\textbf{Question.} One electron is shared by two silicon quantum dots, and I sweep the detuning $E$ through the interdot transition. With an anticrossing gap $2t$, the mean charge on the dot that lies lower at positive $E$, in units of the electron's charge, is supposed to be
\begin{equation}\label{eq:P}
P=\frac{1}{2}\left[1+\frac{E}{W}\tanh\frac{W}{2kT}\right],\qquad W=\sqrt{E^2+4t^2},
\end{equation}
where $k$ is Boltzmann's constant. Both the tunnel coupling $t$ and the temperature $T$ round the step. For my model device I assume $t=40\,\mu$eV and work at $T=0.1$ K, so the gap is far above $kT$. Can I add a thermal width and a tunnel width in quadrature? How does the width scale in each limit, what are the first corrections, and where does one regime give way to the other? And does my curve still say anything about $T$?

\bigskip
\textbf{Answer.} The two widths do not add in quadrature. The inverse of the central slope of the step is $4t\coth(t/kT)$. It tends to $4kT$ with a correction quadratic in $t/kT$, and to $4t$ with a correction exponentially small in $2t/kT$. The changeover lies near $t=kT$, that is, at a gap of about $2kT$. With your parameters the width is almost $4t$. If $T$ is known independently to be this low, the width measures $t$. If instead $t$ is known independently, a width indistinguishable from $4t$ puts an upper bound on $T$.

\subsection*{Premises and line shape}

The electron has one orbital in each dot, $|L\rangle$ and $|R\rangle$, taken as orthonormal, and it cannot leave for a reservoir. With $\sigma_z=|L\rangle\langle L|-|R\rangle\langle R|$ and $\sigma_x=|L\rangle\langle R|+|R\rangle\langle L|$, the Hamiltonian is
\begin{equation}\label{eq:H}
H=\frac{E}{2}\,\sigma_z-t\,\sigma_x ,
\end{equation}
where $t>0$ is independent of $E$. The right dot is the lower one for $E>0$, and $P$ is its occupation. At every detuning the electron is taken to be in the Gibbs state of $H$. The sweep is therefore quasistatic, and the bath sets $T$ without adding a level shift or a lifetime width.

Since $H^2=W^2/4$, the levels are $\pm W/2$, and the exponential series sums to
\begin{equation}
e^{-H/kT}=\cosh\frac{W}{2kT}-\frac{2H}{W}\sinh\frac{W}{2kT}.
\end{equation}
Using $\mathrm{tr}\,H=0$ and $\mathrm{tr}(H\sigma_z)=E$ gives $\langle\sigma_z\rangle=-(E/W)\tanh(W/2kT)$. Then $P=(1-\langle\sigma_z\rangle)/2$ is your Eq.~\eqref{eq:P}.

For spin and valley I add one premise: their splittings are the same in both dots, and tunnelling conserves both quantum numbers with the same $t$ for all of them. The extra terms then act on a separate factor of the state space. The Gibbs state factorises, and $P$ is unchanged whatever the size of the Zeeman and valley splittings.

The polarisation $p=2P-1$ is odd in $E$, so it suffices to treat $E\ge0$. The charge left on the upper dot separates into two parts:
\begin{equation}\label{eq:split}
1-P=\frac{1}{2}\left(1-\frac{E}{W}\right)+\frac{E}{W}\,n,\qquad n=\frac{1}{e^{W/kT}+1}.
\end{equation}
The first part, the \emph{tunnel term}, is the weight of the ground state on the left dot. The second, the \emph{thermal term}, is the probability $n$ of the excited state multiplied by the extra weight $E/W$ that this state has on the left dot.

\subsection*{Dimensional analysis}

$P$ is a pure number built from three energies, $E$, $t$ and $kT$, so it depends on two ratios. Define
\begin{equation}
a=\frac{t}{kT},\qquad u=\frac{E}{2t},\qquad x=\frac{E}{2kT}=au,
\end{equation}
together with $s=\sqrt{1+u^2}$ and $w=\sqrt{x^2+a^2}=as$. The same curve can then be written in two ways:
\begin{equation}\label{eq:scaled}
p=\frac{u}{s}\tanh(as)=x\,f(w),\qquad f(w)=\frac{\tanh w}{w}.
\end{equation}
The first form suits $T\to0$, which is $a\to\infty$ at fixed $u$. The second suits $t\to0$, which is $a\to0$ at fixed $x$.

Any width of the step is an energy made from $t$ and $kT$, so it has the form $t\,G(a)$ with a dimensionless function $G$. Multiplying $t$ and $T$ by a common factor multiplies the width by that factor and leaves the shape alone. By Euler's theorem on homogeneous functions, the logarithmic derivatives of the width with respect to $t$ and $T$ add up to one. A width that stays finite and nonzero as $T\to0$ must tend to a multiple of $t$, and one that does so as $t\to0$ must tend to a multiple of $kT$. The multiples and the corrections have to come from Eq.~\eqref{eq:scaled}.

\subsection*{Two measures of width}

Differentiating Eq.~\eqref{eq:P} gives
\begin{equation}\label{eq:slope}
\frac{dP}{dE}=\frac{2t^2}{W^3}\tanh\frac{W}{2kT}+\frac{E^2}{4kT\,W^2}\,\mathrm{sech}^2\frac{W}{2kT}.
\end{equation}
The first term comes from the change of the eigenstates at fixed populations, the second from the change of the populations. The area under the whole curve is one, because $P$ runs from 0 to 1.

This curve has a single peak. To see it, write $dp/dx=f+x^2f'/w$, with primes denoting derivatives of a function with respect to its argument. At fixed $a$ we have $x^2=w^2-a^2$, so
\begin{equation}
\frac{d}{dw}\left(\frac{dp}{dx}\right)=3f'+x^2\left(\frac{f'}{w}\right)'.
\end{equation}
At a given $w>0$ the right side is linear in $x^2$, which lies between 0 and $w^2$. At the lower end it equals $3f'$, which is negative because $\sinh w\cosh w>w$. At the upper end it equals $(wf)''=(\tanh w)''$, also negative. The slope therefore falls monotonically with $|E|$.

Two widths are then well defined. One is the full width at half maximum of $dP/dE$, called $\Delta$. The other is the area divided by the peak height:
\begin{equation}\label{eq:Gamma}
\Gamma=\left(\frac{dP}{dE}\right)^{-1}_{E=0}=4t\coth a .
\end{equation}
Equivalently, $\Gamma$ is the detuning interval over which the central tangent climbs from $P=0$ to $P=1$.

\subsection*{Small and large detuning}

Near the centre, put $s=1+u^2/2+\dots$ in the first form of Eq.~\eqref{eq:scaled}. The derivative of $\tanh(as)/s$ at $s=1$ is $-(1-2a/\sinh2a)\tanh a$, which gives
\begin{equation}\label{eq:centre}
P=\frac{1}{2}+\frac{E}{\Gamma}\left[1-\frac{u^2}{2}\left(1-\frac{2a}{\sinh 2a}\right)+O(u^4)\right].
\end{equation}
For $a\gg1$ the relative correction is $-E^2/8t^2$. For $a\ll1$ the round bracket tends to $2a^2/3$, and the correction becomes $-(E/2kT)^2/3$. The extent of the linear region is thus set by the larger of $t$ and $kT$. Equation~\eqref{eq:centre} also covers $t\to\infty$ at fixed $E$ and $T$: the charge approaches equal sharing as $P-1/2\simeq E/4t$.

For $E\gg2t$, the binomial expansion of $E/W$ in Eq.~\eqref{eq:split} gives
\begin{equation}\label{eq:tail}
1-P=\frac{t^2}{E^2}-\frac{3t^4}{E^4}+O\!\left(\frac{t^6}{E^6}\right)+\frac{E}{W}\,n .
\end{equation}
Because $W>E$, the thermal term is smaller than $e^{-E/kT}$. Hence $E^2(1-P)\to t^2$ as $E\to\infty$ at any fixed temperature. For every nonzero $t$ the far tail is a power law fixed by the tunnel coupling, even if the centre of the step is thermal.

\subsection*{Strong coupling, or low temperature}

For $a\gg1$, expand the hyperbolic tangent in exponentials:
\begin{equation}\label{eq:strong}
p=\frac{u}{s}\left[1-2e^{-2as}+O(e^{-4as})\right].
\end{equation}
Since $s\ge1$, this expansion is uniform in the detuning. It contains no term that is a pure power of $T$: every thermal correction is activated, with an energy of at least the gap $2t$. In particular,
\begin{equation}\label{eq:Gstrong}
\Gamma=4t\left[1+2e^{-2a}+O(e^{-4a})\right].
\end{equation}

For $\Delta$ we need the slope, which to first order in the exponential is
\begin{equation}
\frac{dp}{du}\simeq\frac{1}{s^3}+\left(\frac{4au^2}{s^2}-\frac{2}{s^3}\right)e^{-2as}.
\end{equation}
At $T=0$ it falls to half its peak value at
\begin{equation}
s_0=2^{1/3},\qquad u_0=\sqrt{2^{2/3}-1}=0.7664,
\end{equation}
so that $\Delta=4u_0t=3.066\,t$.

At finite temperature the half-maximum level drops to $1/2-e^{-2a}$, and the point where it is reached moves to $u_0+\delta u$. The derivative of $s^{-3}$ with respect to $u$ is $-3u/s^5$. The linearised half-maximum condition is therefore
\begin{equation}
-\frac{3u_0}{s_0^5}\,\delta u+\left(\frac{4au_0^2}{s_0^2}-1\right)e^{-2as_0}=-e^{-2a},
\end{equation}
and its solution gives
\begin{equation}\label{eq:Dstrong}
\Delta=4u_0t\left\{1+\frac{s_0^5}{3u_0^2}\left[e^{-2a}+\left(\frac{4au_0^2}{s_0^2}-1\right)e^{-2as_0}\right]+O(e^{-4a})\right\}.
\end{equation}
The first exponential describes the lowering of the peak, where the level splitting is $2t$. The second describes the raising of the flank, where the splitting is $2ts_0$. Since $1<s_0<2$, the second decays faster than the first but more slowly than the remainder, so both are kept.

The same expansion shows where along the curve temperature changes $P$ most. The change from the $T=0$ curve has the size of the thermal term $(u/s)n$. For large $a$ and small $u$ its logarithm is
\begin{equation}
\ln\left(\frac{u}{s}\,n\right)=-2a+\ln u-au^2-\frac{u^2}{2}+\frac{au^4}{4}+\dots
\end{equation}
The terms $\ln u-au^2$ peak at $u^2=u_{\mathrm m}^2=1/2a$. There the last two terms are of order $1/a$ and add up to $-3u_{\mathrm m}^2/8$. The position and size of the largest change are
\begin{equation}\label{eq:window}
E_{\mathrm m}\simeq\sqrt{2t\,kT},\qquad
\delta P_{\mathrm m}=\frac{e^{-2a-1/2}}{\sqrt{2a}}\left[1-\frac{3u_{\mathrm m}^2}{8}+O(a^{-2})\right].
\end{equation}
A third scale has appeared, the geometric mean of the gap and $kT$. At strong coupling the thermal change is concentrated in a window whose width relative to the step shrinks as $a^{-1/2}$.

\subsection*{Weak coupling, or high temperature}

The function $f$ is even and smooth, so it is a smooth function of $w^2=x^2+a^2$. It can therefore be expanded in $a^2$ at any fixed $x$, including $x=0$:
\begin{equation}\label{eq:weak}
p=\tanh x+\frac{a^2}{2}\,f'(x)+O(a^4).
\end{equation}
The leading term makes $P$ the Fermi function $1/(1+e^{-E/kT})$. The correction is negative for $x>0$, so tunnelling flattens the step. Expanding Eq.~\eqref{eq:Gamma} gives
\begin{equation}\label{eq:Gweak}
\Gamma=4kT\left[1+\frac{a^2}{3}+O(a^4)\right].
\end{equation}

The slope is $dp/dx=\mathrm{sech}^2x+a^2f''(x)/2+O(a^4)$. At $a=0$ it reaches half its maximum at $x_0=\ln(1+\sqrt2)$, where $\tanh x_0=1/\sqrt2$ and the derivative of $\mathrm{sech}^2x$ is $-1/\sqrt2$. At small $a$ the half-maximum level is $1/2-a^2/6$, so the shift $\delta x$ obeys
\begin{equation}
-\frac{\delta x}{\sqrt2}+\frac{a^2}{2}f''(x_0)=-\frac{a^2}{6},\qquad
f''(x_0)=\frac{\sqrt2}{x_0^3}-\frac{1}{x_0^2}-\frac{1}{\sqrt2\,x_0}.
\end{equation}
The full width is then
\begin{equation}\label{eq:Dweak}
\Delta=4x_0kT\left[1+c\,a^2+O(a^4)\right],\qquad
c=\frac{\sqrt2}{x_0}\left[\frac{1}{6}+\frac{f''(x_0)}{2}\right],
\end{equation}
with $4x_0=3.525$ and $c=0.248$.

If instead $T\to\infty$ at fixed $E$ and $t$, then $w$ itself is small. From $f=1-w^2/3+\dots$ we obtain
\begin{equation}
P=\frac{1}{2}+\frac{E}{4kT}\left[1-\frac{E^2+4t^2}{3(2kT)^2}+\dots\right].
\end{equation}
The leading deviation from equal sharing falls as $1/T$, and $t$ first enters at order $T^{-3}$.

The ratio $\Delta/\Gamma$ tends to $x_0=0.881$ at weak coupling and to $u_0=0.766$ at strong coupling. Rescaling the detuning axis leaves this ratio unchanged, so the two limits differ in shape and can be told apart without calibrating that axis.

\subsection*{Where the crossovers lie}

\paragraph{The width.} The asymptotes $4kT$ and $4t$ of $\Gamma$ cross at $a=1$, where $\Gamma$ exceeds both by the factor $\coth1=1.31$. The asymptotes of $\Delta$ cross at $a=x_0/u_0=1.15$. A criterion that needs no asymptotes uses the logarithmic derivatives of Eq.~\eqref{eq:Gamma}:
\begin{equation}\label{eq:S}
S=\frac{\partial\ln\Gamma}{\partial\ln T}=\frac{2a}{\sinh2a},\qquad
\frac{\partial\ln\Gamma}{\partial\ln t}=1-S .
\end{equation}
$S$ falls monotonically from 1 to 0 as $a$ grows. The width responds equally to $t$ and $T$ when $\sinh2a=4a$, whose positive root is $a_*=1.089$. All three criteria place the crossover near $t=kT$.

\paragraph{Reaching a limit.} Since $\coth a=1+2/(e^{2a}-1)$, the width lies within a fraction $\eta$ of $4t$ when
\begin{equation}\label{eq:tol}
\frac{2t}{kT}\ge\ln\left(1+\frac{2}{\eta}\right).
\end{equation}
By Eq.~\eqref{eq:Gweak}, it lies within the same fraction of $4kT$ when $a\le\sqrt{3\eta}$, to leading order in $\eta$. The required ratio of gap to temperature thus changes logarithmically with the tolerance on the cold side and as a square root on the hot side. For a tolerance of 1\%, the tunnel limit needs $2t/kT$ above 5.30, and the thermal limit needs it below about 0.35.

\paragraph{Quadrature.} The quadrature rule with the correct two limits is $\Gamma_{\mathrm q}=4\sqrt{t^2+(kT)^2}$. Squaring Eq.~\eqref{eq:Gamma} gives instead
\begin{equation}
\left(\frac{\Gamma}{4}\right)^2=t^2+(kT)^2\left(\frac{a}{\sinh a}\right)^2.
\end{equation}
Because $\sinh a>a$, the rule overestimates the width for every $a>0$. Numerical maximisation gives a largest excess of 8.8\%, at $a=1.43$. The rule also has the wrong leading correction at both ends. At small $a$ it gives $a^2/2$ in place of $a^2/3$, and at large $a$ it gives the power $1/(2a^2)$ in place of $2e^{-2a}$.

This comparison of $\Gamma$ with the quadrature rule is plotted against temperature for your assumed $t=0.04$ meV, together with the limits $4t$ and $4kT$. The exact width stays almost flat at $4t$ at low temperature, bends upward around the crossover $S=1/2$ at 0.426 K, and then approaches $4kT$ from above. The quadrature curve leaves the plateau too early and lies above the exact one throughout, with its largest relative excess at 0.32 K.

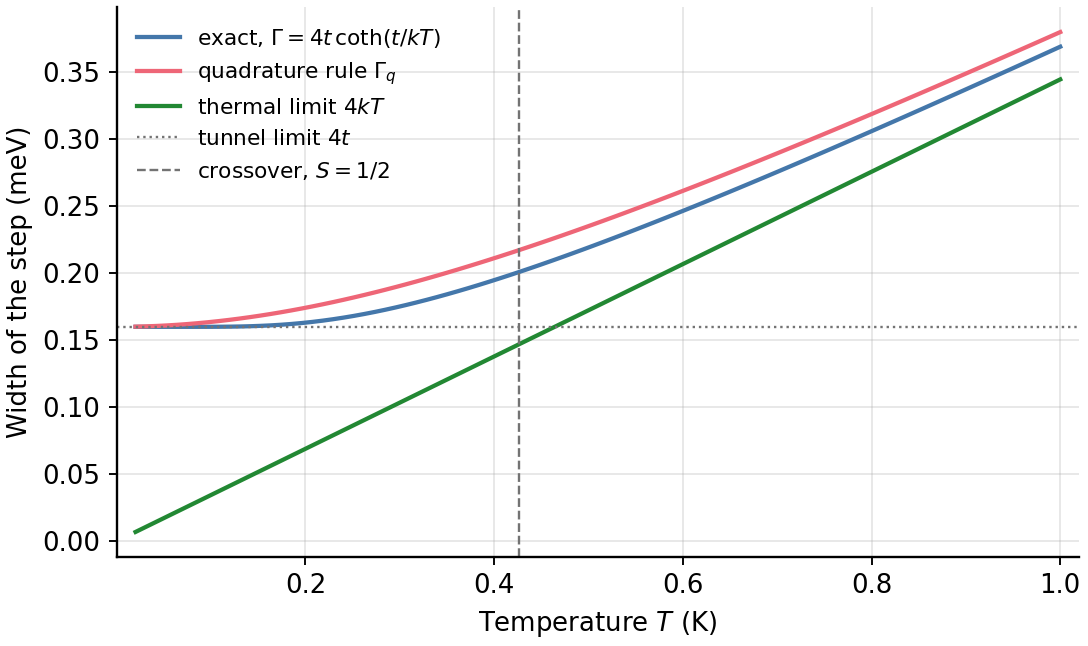

\paragraph{The tail.} To compare the two terms of Eq.~\eqref{eq:split} at a general detuning, put $E=2t\sinh\phi$, so that $W=2t\cosh\phi$. Then
\begin{equation}
\frac{\text{thermal term}}{\text{tunnel term}}=\frac{e^{2\phi}-1}{e^{2a\cosh\phi}+1}.
\end{equation}
This ratio exceeds one when $e^{2\phi}>3$ and
\begin{equation}
a<A(\phi)=\frac{\ln(e^{2\phi}-2)}{2\cosh\phi}.
\end{equation}
The function $A$ vanishes at $e^{2\phi}=3$ and as $\phi\to\infty$. Between these ends its numerator is positive and concave and $\ln\cosh\phi$ is convex, so $\ln A$ is concave and $A$ has a single maximum. Numerically, that maximum is $a_{\mathrm c}=0.621$.

For $a>a_{\mathrm c}$ the tunnel term is the larger one at every detuning. For $a<a_{\mathrm c}$ the thermal term is larger within one interval of $E$. When $a\ll1$, the outer edge of this interval follows from $t^2/E^2\simeq e^{-E/kT}$, or
\begin{equation}
\frac{E}{kT}\simeq2\ln\frac1a+2\ln\frac{E}{kT},
\end{equation}
where the larger root is meant. In units of $kT$, the onset of the power-law tail thus recedes logarithmically as $t\to0$.

\subsection*{Numbers for your double dot}

The following values belong to the model with your assumed $t$. At 0.1 K the thermal energy is $kT=8.62\,\mu$eV, so $a=4.64$ and $2t/kT=9.28$. This $a$ exceeds both $a_*$ and $a_{\mathrm c}$, so tunnelling controls the centre and the tails alike. At zero detuning the excited state has a probability of 92.9 parts per million (ppm).

The width from the central slope is $\Gamma=160.03\,\mu$eV, which exceeds $4t$ by 186 ppm. The quadrature rule gives $163.67\,\mu$eV, an excess of 2.29\%. It overstates the thermal contribution to the width by a factor of 123.

Solving the half-maximum condition for Eq.~\eqref{eq:slope} numerically gives $\Delta=122.66\,\mu$eV, which is 255 ppm above the $T=0$ value. Equation~\eqref{eq:Dstrong} predicts 255 ppm, with the flank term contributing 0.53 times as much as the peak term.

The table follows the same device through the crossover at fixed $t$. Widths are in $\mu$eV, and the column headed $\Delta$ is the numerical root.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$T$ (K) & $a$ & $S$ & $\Gamma$ & $\Delta$ & Eq.~\eqref{eq:Dstrong} & Eq.~\eqref{eq:Dweak}\\
\hline
0.1 & 4.64 & 0.0017 & 160.0 & 122.7 & 122.7 & 192.8\\
0.2 & 2.32 & 0.0895 & 163.1 & 126.3 & 126.3 & 142.0\\
0.4 & 1.16 & 0.4602 & 194.8 & 159.5 & 152.8 & 162.1\\
0.8 & 0.580 & 0.8064 & 306.0 & 263.0 & 184.6 & 263.3\\
1.6 & 0.290 & 0.9460 & 566.9 & 496.2 & 185.6 & 496.2\\
\hline
\end{tabular}
\end{center}

The strong-coupling formula is within 1\% of the root in the two coldest rows, and the weak-coupling formula is within 1\% in the two hottest. In the middle row both are within 5\%. The crossover $S=1/2$ falls at $T=t/(ka_*)=0.426$ K.

To convert to gate quantities, let a gate voltage $V$ set $E=q\lambda V$ and let the transfer induce a gate charge $q\lambda P$. Here $q$ is the elementary charge and $\lambda$ is a lever arm, assumed to be 0.1. The transition then adds the equilibrium capacitance
\begin{equation}
C=q^2\lambda^2\,\frac{dP}{dE},\qquad C_{\max}=\frac{q^2\lambda^2}{\Gamma}.
\end{equation}
The step spans $\Gamma/q\lambda=1.60$ mV, and the peak capacitance is 10.0 aF. At the same temperature the limit $t\to0$ would give $q^2\lambda^2/4kT=46.5$ aF.

The power-law tail sets the detuning needed to localise the electron. At $T=0$, reducing $1-P$ to a value $\eta$ requires $E=t(1-2\eta)/\sqrt{\eta(1-\eta)}$. For a residual charge of 1\% this is $394\,\mu$eV. A purely thermal step at your temperature would reach that residue at $kT\ln(1/\eta-1)=39.6\,\mu$eV.

Finally, consider the curve as a thermometer. Numerical maximisation of the thermal term gives a largest change in $P$ of 17.8 ppm of the electron's charge, at $E=25.6\,\mu$eV. The estimates in Eq.~\eqref{eq:window} are 17.8 ppm and $26.3\,\mu$eV. Even with $t$ known, Eq.~\eqref{eq:S} magnifies an infinitesimal relative error in $\Gamma$ by $1/S=580$ when it is converted to $T$. By Eq.~\eqref{eq:tol}, every temperature from zero to 0.175 K gives a width within 1\% of $4t$. Your temperature lies in that range, and with $T$ known independently, $\Gamma/4$ gives $t$ to this tolerance. If instead $t$ is known independently, a width that equals $4t$ within this tolerance bounds $T$ from above by the upper end of that range. To make the width at least as sensitive to $T$ as to $t$ at 0.1 K, you would have to lower the coupling to $t\le a_*kT=9.38\,\mu$eV.